How sharp is a polarisation-doped hole slab? Local neutrality in a graded layer on AlN

1. The result and its conventions

Axis z points along growth, here the +c direction of the crystal. AlN fills z < 0. From z = 0 to z = t the composition runs linearly from AlN to Al0.7Ga0.3N.

P(z) is the z component of the polarisation at zero macroscopic field, with its spontaneous and strain parts. The response to the field sits in the permittivity ε. The elementary charge is q > 0.

Premise: P is linear in composition. Then P runs linearly from P1 at z = 0 to P2 at z = t, and the bound charge density is

ρ = −dP/dz = −(P2 − P1)/t.

Take ΔP = P2 − P1 > 0. The bound charge is negative, and holes neutralise it at the density

p0 = ΔP/(q t).

No binding energy enters p0, so it carries no freeze-out factor. The holes need a source, such as a contact; the model takes equilibrium with one as a premise.

Inverting the crystal at the same composition profile reverses the sign of P. The bound charge is then positive and the neutralising carriers are electrons.

Numbers for the setting: t = 300 nm, T = 300 K, and an assumed ΔP = 0.03 C/m². They give p0 = 6.24 × 10¹⁷ cm⁻³ and a sheet number p0 t = 1.87 × 10¹³ cm⁻².

2. Where the assumption enters

Poisson's equation for the field F in the layer is

ε dF/dz = q p(z) − ΔP/t = q [p(z) − p0].

The step to p(z) = p0 sets the left side to zero at every z, right up to the edge. This is local neutrality.

At z = 0 it asks for a hole density that jumps from 0 to p0. The valence edge is continuous there, because the composition is. A jump in density at a continuous band edge is not an equilibrium state: holes diffuse into the AlN until a field holds them back.

So keep Poisson's equation and drop local neutrality.

3. The model without local neutrality

Premises:
– One permittivity ε = εr ε0 everywhere, with εr = 9.21, the compiled static value for AlN along c (Feneberg 2013).
– Boltzmann statistics, with one effective density of states Nv everywhere.
– No charged impurities and no electrons.
– AlN thick enough to count as a half-space, with zero field far below the layer.
– A top face at z = t that passes no holes. Charge held on the face makes the field just inside it zero.
– t much larger than the screening length L defined below, so that the two edges can be treated separately.

At fixed electrostatic potential the valence edge also shifts with composition. Let it rise linearly by an assumed ΔEv = 0.25 eV from z = 0 to z = t.

Write the hole density as p = p0 exp(ψ). Here kT ψ is the valence-edge energy measured from its value where p = p0. Define

L² = ε kT/(q² p0).

The linear composition shift has no second derivative inside the layer. Poisson's equation becomes

layer: L² ψ″ = exp(ψ) − 1
AlN: L² ψ″ = exp(ψ).

Integrating over all z, with zero field at both ends, gives ∫ p dz = p0 t. The total number of holes keeps its old value. What changes is where they sit.

4. Matching at the lower edge

Multiply each equation by ψ′ and integrate once.

Deep in the layer ψ and ψ′ go to 0, so

layer: (Lψ′)²/2 = exp(ψ) − ψ − 1.

Far down in the AlN p and ψ′ go to 0, so

AlN: (Lψ′)²/2 = exp(ψ).

P is continuous at z = 0, so no sheet charge sits there and F is continuous. The slope of the composition shift jumps from 0 to ΔEv/t. With s = Lψ′ just below the interface,

Lψ′ just above = s + a, where a = (ΔEv/kT)(L/t).

Let ψ0 be the value at z = 0. The two integrals give

s²/2 = exp(ψ0)
(s + a)²/2 = exp(ψ0) − ψ0 − 1.

Subtract the first from the second:

ψ0 = −1 − a s − a²/2.

Insert this in the first:

s = √(2/e) exp(−a s/2 − a²/4).

Here e is the base of natural logarithms. With W the principal branch of the Lambert function, the solution is

s = (2/a) W( a exp(−a²/4)/√(2e) ).

For small a it expands as

s = √(2/e) − a/e + …

At a = 0 the edge density is p0/e, whatever the doping level, permittivity or temperature.

5. The first correction

By Gauss's law, the field at z = 0 counts the holes that have left the layer:

N_out = εF(0)/q = p0 L s.

The total is p0 t, so the layer itself keeps

N_layer = p0 (t − sL).

Since a is itself proportional to L/t, the fraction lost is

N_out/(p0 t) = √(2/e) (L/t) − (1/e)(ΔEv/kT)(L/t)² + …

The first correction is therefore √(2/e) L/t. The graded valence edge enters at second order, where it opposes the spill.

Putting p0 = ΔP/(q t) into L gives

L/t = √[ε kT/(q ΔP t)].

At fixed ΔP the leading loss falls as 1/√t. A thicker grade is more dilute and has a longer L, but L grows more slowly than t.

6. Size in the setting

Screening length: L = 4.59 nm, so t/L = 65.3.
Edge parameter: a = 0.148.
Leading loss: 1.31 percent of the sheet number.
Loss with the graded valence edge, from the W formula: 1.23 percent.
Holes moved into the AlN: 2.30 × 10¹¹ cm⁻².

In this model the sheet number in the layer is thus nearly the neutral one: the loss is below 2 percent. The local density at the lower edge is another matter. There

p(0)/p0 = exp(ψ0) = 0.323,

which is less than half the neutral value. The density climbs back to 9/10 of p0 at a height of 11.7 nm. This height follows from integrating dz = dψ/ψ′ with the layer's first integral.

The same calculation for other thicknesses, with ΔP, ΔEv and T unchanged:

t = 100 nm: p0 = 1.87 × 10¹⁸ cm⁻³, L = 2.65 nm, leading loss 2.27 percent, with graded edge 2.03 percent.
t = 300 nm: p0 = 6.24 × 10¹⁷ cm⁻³, L = 4.59 nm, leading loss 1.31 percent, with graded edge 1.23 percent.
t = 1000 nm: p0 = 1.87 × 10¹⁷ cm⁻³, L = 8.38 nm, leading loss 0.719 percent, with graded edge 0.694 percent.

7. Where the missing holes are

Let y = −z be the depth in the AlN. The first integral there can be integrated again:

p(y) = 2 p0 L²/(y + b)², with b = 2L/s.

The tail is algebraic. Its integral from y = 0 down is 2 p0 L²/b = p0 L s, which agrees with Gauss's law. Half of the spilled holes lie within the depth b = 11.4 nm.

At the top face the field vanishes while the composition shift still has its slope. There Lψ′ = a, and integrating the layer equation gives an excess of p0 L a holes near that face. The lower edge of the layer lacks p0 L (s + a). The difference is p0 L s, the number found in the AlN.

The graded valence edge thus moves holes upward inside the layer. The step at z = 0 moves them out of it.

Hole density p/p0 runs along the horizontal axis and height z up the vertical one, near the lower edge, for t = 300 nm, T = 300 K, ΔP = 0.03 C/m², ΔEv = 0.25 eV and εr = 9.21. Local neutrality would put the whole rise from 0 to p0 on the line z = 0. The curve spreads it over tens of nanometres, with a tail of holes in the AlN below the line and a depleted zone in the layer above it.

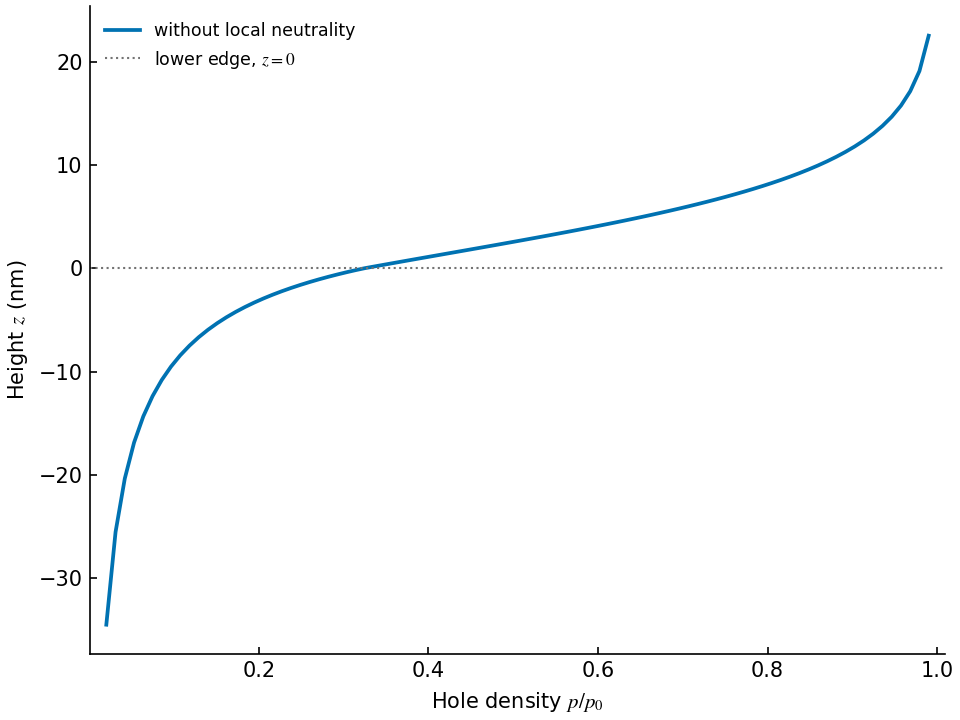

8. Checks on two premises

Boltzmann statistics. With an assumed Nv = 10²⁰ cm⁻³ at 300 K, the Fermi level in the neutral interior lies kT ln(Nv/p0) = 131 meV above the valence edge. This is more than 3 kT.

No electrons. At a depth of 1000 nm in the AlN the tail formula puts the Fermi level 0.392 eV above the valence edge. Half the compiled AlN gap of 6.015 eV (Feneberg 2010) is 3.01 eV. The Fermi level is below midgap, so for equal effective densities of states in the two bands electrons are fewer than holes at that depth.

9. Temperature

p0 does not depend on T, but the spill does. On cooling, L falls as √T and a rises as 1/√T. The equation for s gives

ds/da = −(s + a)/(a + 2/s) < 0,

so s falls too. The product sL therefore shrinks, and the layer recovers holes as it cools, as long as the premises hold. At 150 K the loss is 0.846 percent, against 1.23 percent at 300 K.

This is the opposite trend to freeze-out, in which cooling removes carriers from the band.

10. Problems

Problem 1. At what thickness does the leading loss equal 1/50, with ΔP and T as above?
Answer. Set √(2/e) √[ε kT/(q ΔP t)] = f and solve: t = 2ε kT/(e q ΔP f²). For f = 1/50 this is 129 nm.

Problem 2. ΔP is doubled at fixed t and T. What happens to the leading fractional loss and to the leading number of spilled holes?
Answer. L falls by √2, so the fractional loss falls by √2. The spilled number p0 L √(2/e) rises by √2, because p0 doubles.

11. Summary

Polarisation fixes the total number of holes at ΔP/q per area under the stated end conditions. Local neutrality adds the claim that they fill the layer uniformly. Without it, a fraction √(2/e) L/t leaves through the face toward the AlN at first order, and the edge density drops to p0/e when the valence-edge grading is left out.